\section*{Gauss-law screening of spin--orbit coupling: the electron does not screen itself}

The first calculation on this page is \textbf{wrong}. It counts an electron's own charge in the charge $N(r)$ that screens the nucleus from that electron, and so it gives too small a value for the $5d$ spin--orbit constant of a model platinum atom.

\subsection*{Conventions and model}

We use Hartree atomic units, with $\alpha$ the fine-structure constant and angular momenta in units of $\hbar$. The nucleus is a fixed point charge $Z$. The spin--orbit operator is kept to order $\alpha^2$ and is evaluated in first order with fixed nonrelativistic orbitals. For an electron with spherical potential energy $V(r)$ it is
\begin{equation}
H_{\mathrm{SO}}=\xi(r)\,\mathbf{l}\cdot\mathbf{s},\qquad
\xi(r)=\frac{\alpha^2}{2}\,\frac{1}{r}\frac{dV}{dr}.
\label{eq:xi}
\end{equation}

A subshell $b$ holds $w_b$ electrons and has a radial function $P_b(r)$ with $\int_0^\infty P_b^2\,dr=1$. The fraction of one such electron that lies inside the radius $r$ is
\begin{equation}
f_b(r)=\int_0^r P_b^2(r')\,dr'.
\end{equation}
The electron whose constant we want belongs to the subshell $a$, with $l\ge 1$. Angle brackets denote its radial average, $\langle g\rangle=\int_0^\infty P_a^2\,g\,dr$. Its spin--orbit constant is $\zeta=\langle\xi\rangle$, and the one-electron levels $j=l\pm\frac12$ lie $(l+\frac12)\zeta$ apart.

We define the screening weight of one electron of subshell $b$ as
\begin{equation}
\sigma_b=\frac{\langle f_b\,r^{-3}\rangle}{\langle r^{-3}\rangle}
=\int_0^\infty P_b^2(r')\,T(r')\,dr',\qquad
T(r')=\frac{1}{\langle r^{-3}\rangle}\int_{r'}^\infty\frac{P_a^2(r)}{r^3}\,dr.
\label{eq:sigma}
\end{equation}
The second form follows by exchanging the order of the two integrations. The function $T(r')$ is the share of $\langle r^{-3}\rangle$ that comes from radii beyond $r'$, and it falls from 1 to 0.

The model atom has $Z=78$ and an assumed configuration: full shells $n=1$ to $4$, full $5s$ and $5p$ subshells, $w_{5d}=9$ electrons in $5d$ and one electron in $6s$. We assume hydrogenic radial functions,
\begin{equation}
P_{nl}^2\,dr=\frac{(n-l-1)!}{2n\,(n+l)!}\,x^{2l+2}e^{-x}\left[L_{n-l-1}^{2l+1}(x)\right]^2dx,\qquad x=\frac{2\eta_n r}{n},
\label{eq:radial}
\end{equation}
where the Laguerre polynomials are normalised by $L_k^m(0)=\binom{k+m}{k}$. The assumed effective charges of the shells $n=1$ to $6$ are $\eta_n=75$, 70, 60, 45, 30 and 10. With $a=5d$, the hydrogenic expectation value is
\begin{equation}
\langle r^{-3}\rangle=\frac{\eta_n^3}{n^3\,l\,(l+\frac12)(l+1)}=14.4.
\end{equation}
Every platinum number below is a result of this model.

\subsection*{The attempt (wrong)}

Quantities of the wrong attempt carry a tilde, and its equations are tagged W.

\textbf{Step 1.} Average the electron density of the atom over directions and add up the charge inside $r$:
\begin{equation}
\tilde N(r)=\sum_b w_b\,f_b(r).
\tag{W1}\label{eq:W1}
\end{equation}

\textbf{Step 2.} By Gauss's law this charge acts as if it sat at the nucleus. Take the resulting field as the one that the $5d$ electron feels and insert it in Eq.~\eqref{eq:xi}:
\begin{equation}
\frac{d\tilde V}{dr}=\frac{Z-\tilde N(r)}{r^2},\qquad
\tilde\xi(r)=\frac{\alpha^2}{2}\,\frac{Z-\tilde N(r)}{r^3}.
\tag{W2}\label{eq:W2}
\end{equation}

\textbf{Step 3.} Average over the orbital, using Eq.~\eqref{eq:sigma}:
\begin{equation}
\tilde\zeta=\frac{\alpha^2}{2}\,\langle r^{-3}\rangle\,(Z-\tilde S),\qquad
\tilde S=\sum_b w_b\,\sigma_b.
\tag{W3}\label{eq:W3}
\end{equation}

With all nine $5d$ electrons in the sum, the model gives $\tilde S=19.886$ and
\begin{equation}
\tilde\zeta_{5d}=606.31\ \mathrm{meV}\qquad\text{(wrong)}.
\tag{W4}\label{eq:W4}
\end{equation}

\subsection*{The symptom}

Equation~\eqref{eq:W3} was derived for any number of electrons, so it can be tested on a one-electron ion, where there is no other electron to do any screening. Put the electron in the $2p$ orbital and set $x=Zr$. Then
\begin{equation}
P_a^2\,dr=\frac{x^4e^{-x}}{24}\,dx,\qquad
\langle r^{-3}\rangle=\frac{Z^3}{24},\qquad
T=\int_x^\infty y\,e^{-y}\,dy=(1+x)\,e^{-x}.
\end{equation}
The sum $\tilde S$ has a single term, and that term is not zero:
\begin{equation}
\sigma_{2p}=\frac{1}{24}\int_0^\infty x^4(1+x)\,e^{-2x}\,dx
=\frac{1}{24}\left(\frac{4!}{2^5}+\frac{5!}{2^6}\right)=\frac{7}{64}.
\end{equation}
The attempt therefore predicts the splitting
\begin{equation}
\Delta\tilde E=\frac32\,\tilde\zeta=\frac{\alpha^2Z^3}{32}\left(Z-\frac{7}{64}\right).
\tag{W5}\label{eq:W5}
\end{equation}

The Dirac levels of the same ion, expanded to order $\alpha^2$ and with the rest energy removed, are
\begin{equation}
E_{nj}=-\frac{Z^2}{2n^2}-\frac{\alpha^2Z^4}{2n^3}\left(\frac{1}{j+\frac12}-\frac{3}{4n}\right),
\qquad
E_{2,3/2}-E_{2,1/2}=\frac{\alpha^2Z^4}{32}.
\label{eq:dirac}
\end{equation}
The mass--velocity and Darwin terms shift the two $2p$ levels equally, so this difference is the spin--orbit splitting. For hydrogen it is 0.0453 meV, whereas Eq.~\eqref{eq:W5} gives 0.0403 meV, too low by 10.9\,\%. The extra term is proportional to $\alpha^2Z^3$. It is of the order in $\alpha$ that both calculations keep, so higher relativistic orders cannot remove it. \emph{A lone electron has come out screened.}

The same symptom shows in the platinum model at large radius. There $\tilde N\to Z$, so Eq.~\eqref{eq:W2} gives $r^2\,d\tilde V/dr\to0$. But an electron far from a neutral atom's other electrons leaves a singly charged ion behind, and it must feel $r^2\,dV/dr\to1$. One unit of charge too many has been counted.

\subsection*{The faulty line}

The fault is in Eq.~\eqref{eq:W1}. That sum runs over all electrons of the atom, including the one on which the field acts. Gauss's law is applied correctly in Eq.~\eqref{eq:W2}, but to the wrong source: the field obtained there would act on an additional electron brought into the frozen atom. Each of the nine $5d$ electrons of the model has eight $5d$ partners.

The rule for determinants shows how the extra term arises. For a symmetric pair operator $g$ and a Slater determinant of orthonormal spin-orbitals $p,q$, the expectation value is
\begin{equation}
\frac12\sum_{p,q}\bigl(\langle pq|g|pq\rangle-\langle pq|g|qp\rangle\bigr).
\end{equation}
For $p=q$ the direct and exchange integrals are equal and cancel. These terms may therefore be kept in both sums or removed from both. Using the total density keeps them in the direct sum, and leaving out exchange then discards the terms that would have cancelled them.

\subsection*{The mended derivation}

Start from the Breit--Pauli spin--orbit operator, with $\mathbf r_{ij}=\mathbf r_i-\mathbf r_j$:
\begin{equation}
H_{\mathrm{SO}}=\frac{\alpha^2}{2}\left[\sum_i\frac{Z}{r_i^3}\,\mathbf l_i\cdot\mathbf s_i
-\sum_i\sum_{j\ne i}\frac{(\mathbf r_{ij}\times\mathbf p_i)\cdot(\mathbf s_i+2\mathbf s_j)}{r_{ij}^3}\right].
\label{eq:BP}
\end{equation}
The restriction $j\ne i$ is what the attempt lost. We add two premises. First, we keep the direct term and omit exchange. Second, each of the other electrons is averaged with equal weights over the orbital and spin projections of its subshell, so that it has a spherical density, no spin density and no current.

Let electron $i$ be the one in subshell $a$. The terms containing $\mathbf s_j$ average to zero because there is no spin density. The terms with $i$ and $j$ interchanged contain $\mathbf p_j$ and average to zero because there is no current. What remains of the two-electron operator is
\begin{equation}
-\frac{\alpha^2}{2}\,(\mathbf G\times\mathbf p)\cdot\mathbf s,\qquad
\mathbf G(\mathbf r)=\int\rho(r')\,\frac{\mathbf r-\mathbf r'}{|\mathbf r-\mathbf r'|^3}\,d^3r'
=-\nabla\int\frac{\rho(r')}{|\mathbf r-\mathbf r'|}\,d^3r',
\end{equation}
where $\rho$ is the number density of the \emph{other} electrons,
\begin{equation}
\rho(r)=\frac{1}{4\pi r^2}\sum_b\,(w_b-\delta_{ab})\,P_b^2(r).
\end{equation}

With $u$ the cosine of the angle between $\mathbf r$ and $\mathbf r'$, the average over directions is
\begin{equation}
\frac12\int_{-1}^{1}\frac{du}{\sqrt{r^2+r'^2-2rr'u}}=\frac{1}{\max(r,r')}.
\end{equation}
Its negative derivative with respect to $r$ is $1/r^2$ for $r'<r$ and zero for $r'>r$. Hence $\mathbf G=N(r)\,\mathbf r/r^3$, where $N(r)$ is the integral of $\rho$ over the sphere of radius $r$; this is Gauss's law. Using $\mathbf r\times\mathbf p=\mathbf l$ and adding the nuclear term, we obtain
\begin{equation}
\xi(r)=\frac{\alpha^2}{2}\,\frac{Z-N(r)}{r^3},\qquad
N(r)=\sum_b\,(w_b-\delta_{ab})\,f_b(r),
\label{eq:gauss}
\end{equation}
and, after averaging over the orbital,
\begin{equation}
\zeta=\frac{\alpha^2}{2}\,\langle r^{-3}\rangle\,(Z-S),\qquad
S=\sum_b\,(w_b-\delta_{ab})\,\sigma_b=\tilde S-\sigma_a.
\label{eq:zeta}
\end{equation}

Both symptoms are gone. For a one-electron ion $N=0$, so $\zeta_{2p}=\alpha^2Z^4/48$ and the splitting agrees with Eq.~\eqref{eq:dirac}. For a neutral atom $Z-N\to1$ at large $r$.

The radius $r$ runs from the core to the outside of the model platinum atom in the figure, which compares the screened charge $Z-N(r)$ acting on a $5d$ electron with the wrong $Z-\tilde N(r)$, for $Z=78$ and the assumed effective charges. Far out, the mended curve levels off at one unit of charge, while the wrong one falls toward zero. Inside the marked radius of 0.149 bohr, which encloses half of $\langle r^{-3}\rangle$, the two curves nearly coincide, so the slip changes $\zeta$ very little.

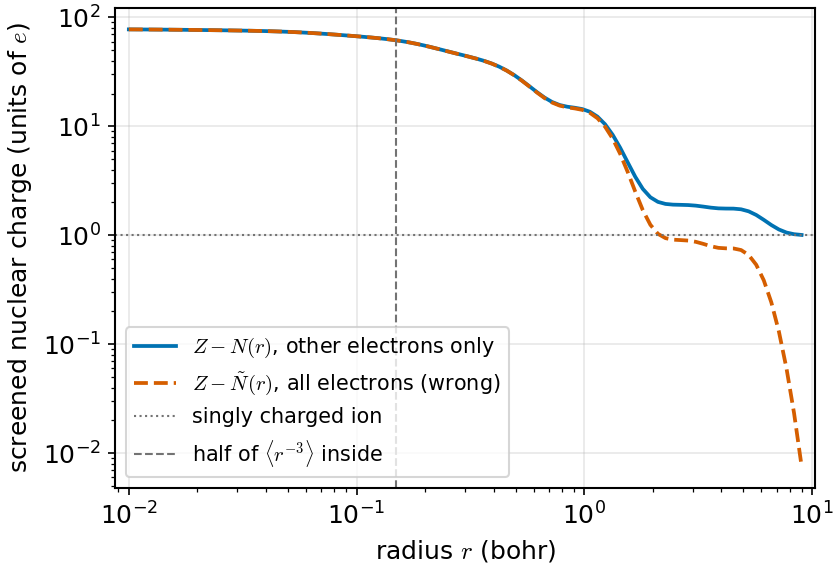

\subsection*{From Gauss's law to the Boettger factor}

The screened-nuclear approximation replaces $N(r)$ by a constant that depends on $l$. Its premise is that the shells with $n\le l$ are full and lie wholly inside the electron ($\sigma_b=1$), and that all other electrons lie wholly outside ($\sigma_b=0$). A full shell holds $2n^2$ electrons, so $S$ is replaced by
\begin{equation}
Q(l)=\sum_{n=1}^{l}2n^2=\frac{l(l+1)(2l+1)}{3},
\label{eq:Q}
\end{equation}
which is 2, 10 and 28 for $p$, $d$ and $f$ electrons, with $Q(0)=0$. An orbital of angular momentum $l$ has $n\ge l+1$, so the electron's own subshell is not among those counted. Thus $Q(l)$ is already free of the electron's own charge, and nothing is to be added to it or subtracted from it on that account.

In an atom the operator $\xi(r)\,\mathbf l\cdot\mathbf s$ commutes with $\mathbf l^2$ and connects functions of equal $l$. Putting $N=Q(l)$ in Eq.~\eqref{eq:gauss} therefore multiplies each bare-nucleus matrix element by $1-Q(l)/Z$.

Now let $h_{\mu\nu}$ be the bare-nucleus spin--orbit matrix in a basis whose function $\mu$ has angular momentum $l_\mu$ and is centred on a nucleus of charge $Z_\mu$. With the diagonal matrix $D_{\mu\mu}=\sqrt{Q(l_\mu)/Z_\mu}$, Boettger's screened matrix is defined as $h^{\mathrm B}=h-DhD$, that is,
\begin{equation}
h^{\mathrm B}_{\mu\nu}=\left[1-\sqrt{\frac{Q(l_\mu)\,Q(l_\nu)}{Z_\mu Z_\nu}}\,\right]h_{\mu\nu}.
\label{eq:boettger}
\end{equation}
This matrix is Hermitian because $h$ is Hermitian and $D$ is real and diagonal. For a single atom it reduces to the factor $1-Q(l)/Z$ derived above. For several nuclei Eq.~\eqref{eq:boettger} is a definition that extends the atomic result.

\subsection*{The size of the error}

Subtracting Eq.~\eqref{eq:zeta} from Eq.~\eqref{eq:W3} gives
\begin{equation}
\tilde\zeta-\zeta=-\frac{\alpha^2}{2}\,\langle r^{-3}\rangle\,\sigma_a,\qquad
\frac{\tilde\zeta-\zeta}{\zeta}=-\frac{\sigma_a}{Z-S}.
\label{eq:error}
\end{equation}
Since $\sigma_a>0$, the slip lowers the constant. To bound it, note that $df_a=P_a^2\,dr$ implies $\langle f_a\rangle=\int_0^1 f_a\,df_a=\frac12$. Because $f_a$ rises with $r$ while $r^{-3}$ falls, Chebyshev's integral inequality gives $\langle f_a r^{-3}\rangle\le\langle f_a\rangle\langle r^{-3}\rangle$. Hence $0<\sigma_a\le\frac12$ for any radial function with finite $\langle r^{-3}\rangle$.

For a hydrogenic orbital, $f_a$ and $T$ are functions of the scaled radius $x$, so $\sigma_a$ does not depend on the assumed effective charge. Equations~\eqref{eq:sigma} and \eqref{eq:radial} give $\sigma_{5d}=0.0337$. This is less than a tenth of the bound: half of $\langle r^{-3}\rangle$ comes from radii below 0.149 bohr, and that sphere holds just 0.96\,\% of the electron's own charge.

The other electrons of the platinum model contribute as follows.

\begin{center}
\begin{tabular}{lccc}
\hline
Shell & Other electrons & Contribution to $S$ & Contribution to $Q(2)$\\
\hline
$n=1$ & 2 & 1.992 & 2\\
$n=2$ & 8 & 6.928 & 8\\
$n=3$ & 18 & 6.855 & 0\\
$n=4$ & 32 & 3.558 & 0\\
$5s$, $5p$ & 8 & 0.247 & 0\\
$5d$ & 8 & 0.269 & 0\\
$6s$ & 1 & 0.003 & 0\\
\hline
Sum & $Z-1$ & 19.852 & 10\\
\hline
\end{tabular}
\end{center}

The bare nucleus would give 813.78 meV. With screening by the other electrons, Eq.~\eqref{eq:zeta} gives the mended value
\begin{equation}
\zeta_{5d}=606.66\ \mathrm{meV}.
\end{equation}
The wrong answer, Eq.~\eqref{eq:W4}, is too low by 0.35 meV, or 0.058\,\%.

The Boettger factor for the same orbital is $1-Q(2)/Z=0.872$, which gives 709.5 meV. This lies 17\,\% above the model's Gauss-law value, because in this model $S$ exceeds $Q(2)$. If the slip is made in the shell count, with the electron added as one whole charge, the factor becomes $1-[Q(2)+1]/Z=0.859$ and the constant 699.0 meV. That is too low, relative to the Boettger value, by $1/[Z-Q(2)]=1.47\,\%$.

In the Gauss-law formula the slip changes the model's $5d$ constant by less than one part in a thousand, so a check of that constant at the one-percent level would miss it. The one-electron ion exposes it as a relative error of $7/(64Z)$, and the condition that $N(\infty)$ equal the number of electrons minus one exposes it as a whole unit of charge.